## Worked problem: SiO₂ growth beneath an HfO₂ film during ozone pulses

### Problem

An HfO₂ film is grown by atomic layer deposition on oxide-free silicon in $n$ = 50 cycles, each with an ozone pulse of length $t_p$ = 2 s. During the pulses an oxidant diffuses through the film and converts silicon into an SiO₂ interlayer. Let $h$ be the film thickness and $x$ the interlayer thickness. Adopt these premises:

1. The film is planar, is closed from the first cycle, and gains a thickness $g$ per cycle regardless of pulse length.
2. During a pulse the oxidant concentration at the outer surface equals the solubility $C$. Between pulses no oxidation takes place.
3. The oxidant crosses the film without loss, with constant diffusivity $D$ and a steady-state profile at each thickness.
4. The silicon consumes the flux $kc_i$, where $c_i$ is the oxidant concentration at its surface. A unit volume of interlayer takes up $N$ oxidant particles.
5. The interlayer offers no resistance to transport, so $c_i$ equals the concentration at the bottom of the film.

The following parameters are assumed, and the numerical results are those of this model.

| Parameter | Assumed value |
|---|---|
| Growth per cycle $g$ | 0.1 nm |
| Solubility $C$ | 10¹⁸ cm⁻³ |
| Diffusivity $D$ | 10⁻¹¹ cm²/s |
| Interface rate constant $k$ | 10⁻⁴ cm/s |
| Oxidants per interlayer volume $N$ | 4 × 10²² cm⁻³ |

**(a)** Derive $x(h)$, treating the film growth as continuous.

**(b)** Find the final interlayer thickness, and the film thickness at which half of it has formed.

**(c)** Shorten $m$ = 20 of the pulses to $t_s$ = 0.5 s. Compare placing them first with placing them last.

**(d)** Check the steady-state premise and the continuous-growth treatment. Then relax premise 5, assuming an interlayer diffusivity $D_i$ = 10⁻¹⁰ cm²/s and equal solubilities in both layers.

### Solution

**(a)** Let $z$ be the depth below the outer surface. In the steady state the flux $J$ is independent of $z$, so Fick's law gives a linear profile. Diffusion and reaction carry the same flux:

$$J=D\,\frac{C-c_i}{h}=kc_i .$$

Eliminating $c_i$ gives two resistances in series,

$$J=\frac{C}{1/k+h/D}=\frac{DC}{\ell+h},\qquad \ell\equiv\frac{D}{k}. \tag{1}$$

The two resistances are equal at $h=\ell$.

Let $t$ be the accumulated ozone exposure time. The film grows as $h=vt$ with $v=g/t_p$, and the oxidant balance is $N\,dx/dt=J$. Hence

$$\frac{dx}{dh}=\frac{J}{Nv}=\frac{x_0}{\ell+h},\qquad x_0\equiv\frac{DC}{Nv}. \tag{2}$$

Integrating from $x=0$ at $h=0$ gives

$$\boxed{x(h)=\frac{DC}{Nv}\,\ln\!\left(1+\frac{kh}{D}\right)} \tag{3}$$

For $h\ll\ell$ this reduces to the reaction-limited law $x=kCt/N$. For $h\gg\ell$ each doubling of the film thickness adds $x_0\ln 2$ to the interlayer.

**(b)** In nanometres and seconds, the scales are

- $v=g/t_p$ = (0.1 nm)/(2 s) = 0.0500 nm/s,
- $\ell=D/k$ = (1000 nm²/s)/(1000 nm/s) = 1 nm,
- $x_0=D\,(C/N)/v$ = (1000 nm²/s)(2.50 × 10⁻⁵)/(0.0500 nm/s) = 0.500 nm.

The final film thickness is $h_f=ng$ = 5 nm, so Eq. (3) gives

$x_f$ = (0.500 nm) × ln(6) = **0.896 nm**.

Half of this has formed when $\ln(1+h/\ell)=\tfrac12\ln(1+h_f/\ell)$, that is, at

$h_{1/2}=\ell\left(\sqrt{1+h_f/\ell}-1\right)$ = **1.45 nm**.

The first 29% of the deposition thus produces half of the interlayer.

**(c)** At fixed $g$, the coefficient $x_0$ is proportional to the pulse length. By Eq. (2), growth from $h_a$ to $h_b$ with the original pulses adds $x_0\ln[(\ell+h_b)/(\ell+h_a)]$, and short pulses multiply this by $t_s/t_p$.

With the short pulses first, the change occurs at $h_1=mg$ = 2 nm. With them last, it occurs at $h_2=(n-m)g$ = 3 nm. Therefore

$$x_{\rm first}=x_0\left[\frac{t_s}{t_p}\ln\frac{\ell+h_1}{\ell}+\ln\frac{\ell+h_f}{\ell+h_1}\right],$$

$$x_{\rm last}=x_0\left[\ln\frac{\ell+h_2}{\ell}+\frac{t_s}{t_p}\ln\frac{\ell+h_f}{\ell+h_2}\right].$$

The values are $x_{\rm first}$ = **0.484 nm** and $x_{\rm last}$ = **0.744 nm**. Both schedules have a total exposure of 70 s. Shortening the early pulses gives the thinner interlayer because it removes exposure while the flux (1) is largest.

Short pulses placed first flatten the steepest part of the growth curve, and beyond $h_1$ the curve runs parallel to that of Eq. (3); placed last, they act only beyond $h_2$, where growth has already slowed. The plot shows $x(h)$ for the original pulses of 2 s and for the two schedules with 20 pulses shortened to 0.5 s, all with $\ell$ = 1 nm and $x_0$ = 0.500 nm.

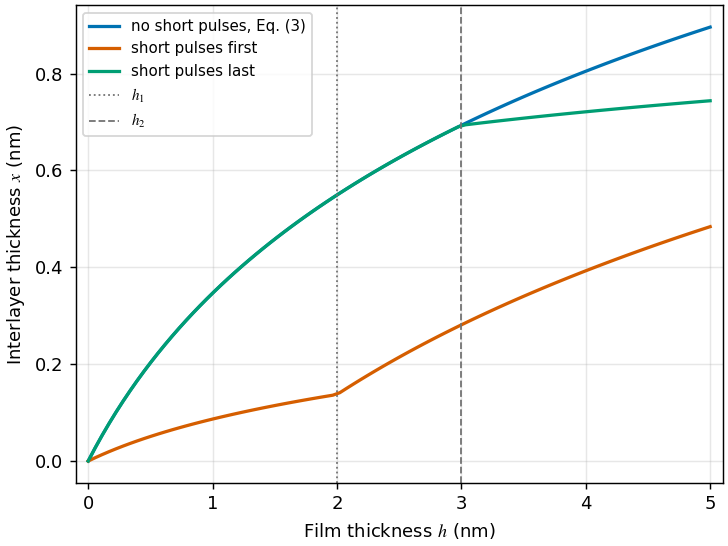

**(d)** *Steady state.* By the diffusion equation, deviations from the steady profile are sums of modes $\sin(qz)\,e^{-Dq^2t}$. The interface condition requires $\tan(qh)=-Dq/k$, so $qh>\pi/2$. Every decay time is therefore below $4h_f^2/(\pi^2D)$ = 0.010 s, which is 2.0% of the shorter pulse.

*Discrete cycles.* If pulse $j$ acts on a film of thickness $jg$, it adds $Jt_p/N=x_0\,g/(\ell+jg)$. After $n$ cycles,

$$x_n=x_0\sum_{j=1}^{n}\frac{1}{j+\ell/g}.$$

This gives 0.875 nm, which is 2.3% below $x_f$.

*Interlayer resistance.* A third series resistance $x/D_i$ enters Eq. (1). With $\beta=D/D_i$ = 0.10, Eq. (2) becomes a linear equation for $h(x)$:

$$\frac{dh}{dx}=\frac{\ell+h+\beta x}{x_0}.$$

Its solution with $h(0)=0$ is

$$h=(\ell+\beta x_0)\left(e^{x/x_0}-1\right)-\beta x ,$$

which returns Eq. (3) for $\beta=0$. Solving numerically at $h=h_f$ gives $x$ = 0.883 nm, so the assumed interlayer resistance lowers the result of part (b) by 1.5%.